Floating-gate aspect ratio for a target coupling: a wrong attempt and its repair

The model

A floating gate is a block of width W along the word line, length L and height H. Its bottom faces an equally wide channel across a tunnel oxide of thickness t_t and permittivity ε. Both sidewalls are buried in isolation oxide up to a height b. The control gate faces the top, and the sidewalls above b, across an oxide-nitride-oxide (ONO) stack of oxide-equivalent thickness t_i, so of capacitance ε/t_i per unit area.

Treat facing surfaces as parallel plates, giving the interpoly capacitance C_i and the tunnel capacitance C_t. Set corner, fringe and all other capacitances to zero. With the channel a conductor at 0 V and the floating gate uncharged, the gate voltages obey C_i(V_FG − V_CG) + C_t V_FG = 0. The coupling a = V_FG/V_CG therefore satisfies

a/(1 − a) = C_i/C_t.  (1)

Take W = 25 nm, t_i = 11 nm, t_t = 7 nm, a target a = 0.6 and, for this model cell, an assumed b = 10 nm.

The wrong attempt

Add up the top and two sidewalls:

C_i = εL(W + 2H)/t_i.  (2, wrong)

With C_t = εLW/t_t, equation (1) gives

H/W = ½[a t_i/((1 − a)t_t) − 1].  (3, wrong)

This yields H/W = 0.679 and H = 17.0 nm, a wrong answer.

Stop and predict: what must the coupling become if the isolation oxide reaches the top of this floating gate?

The symptom

At b = H the control gate faces the top alone. The two capacitors have equal areas, so the coupling takes the planar value

a₀ = t_t/(t_t + t_i) = 0.389.

Equation (2) contains no b and still predicts 0.6. It credits a flat control gate with sidewall coupling.

Before reading on, decide which line failed and what should replace it.

The faulty line

Equation (2) counts the buried strips, of total area 2bL, which face no control gate. The height that couples is the exposed height h = H − b.

The mended derivation

Replace (2) by

C_i = εL(W + 2h)/t_i.

Equation (1) becomes

a/(1 − a) = (1 + 2h/W)t_t/t_i.  (4)

Predict: does solving (4) change the right side of (3), or its left side?

Its left side changes:

h/W = ½[a t_i/((1 − a)t_t) − 1], and H/W = h/W + b/W.  (5)

Since h ≥ 0, this applies for a₀ ≤ a < 1. The model cell needs h/W = 0.679, so h = 17.0 nm, H = 27.0 nm and H/W = 1.08.

The size of the error

Predict: does a cell built to the wrong height overshoot or undershoot the target?

It undershoots. Its height is short by b, which is 37.1% of the required height, and its exposed sidewall is 6.96 nm high. Provided the wrong height is at least b, as here, inserting this exposed height in (4) gives its coupling a′:

a′/(1 − a′) = a/(1 − a) − 2b t_t/(W t_i).

Hence a′ = 0.498 instead of 0.6. Because V_FG = a′V_CG, reaching the intended tunnel-oxide voltage on the uncharged gate takes a control-gate voltage higher by the factor a/a′ = 1.21, an increase of 20.6%.

The wrong coupling from (2) lies above the mended coupling from (4) at every height H, as plotted for W = 25 nm, t_i = 11 nm, t_t = 7 nm and b = 10 nm. The mended curve starts from the planar value a₀ = 0.389 at H = b and is the wrong curve shifted to the right by b. It therefore reaches the target only at H = 27.0 nm; at H = 17.0 nm, where the wrong curve meets the target, it gives just a′ = 0.498.

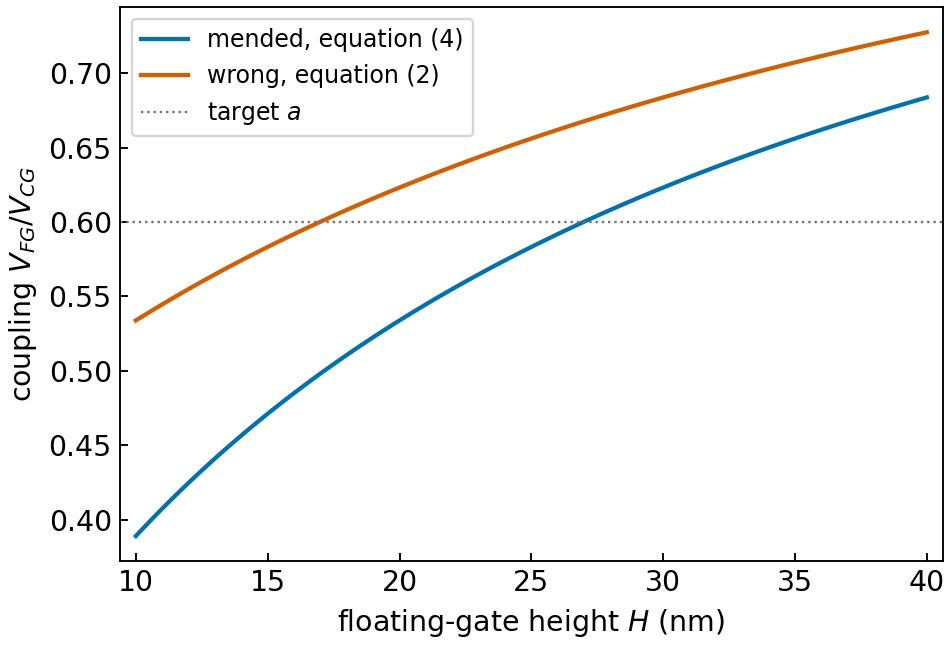

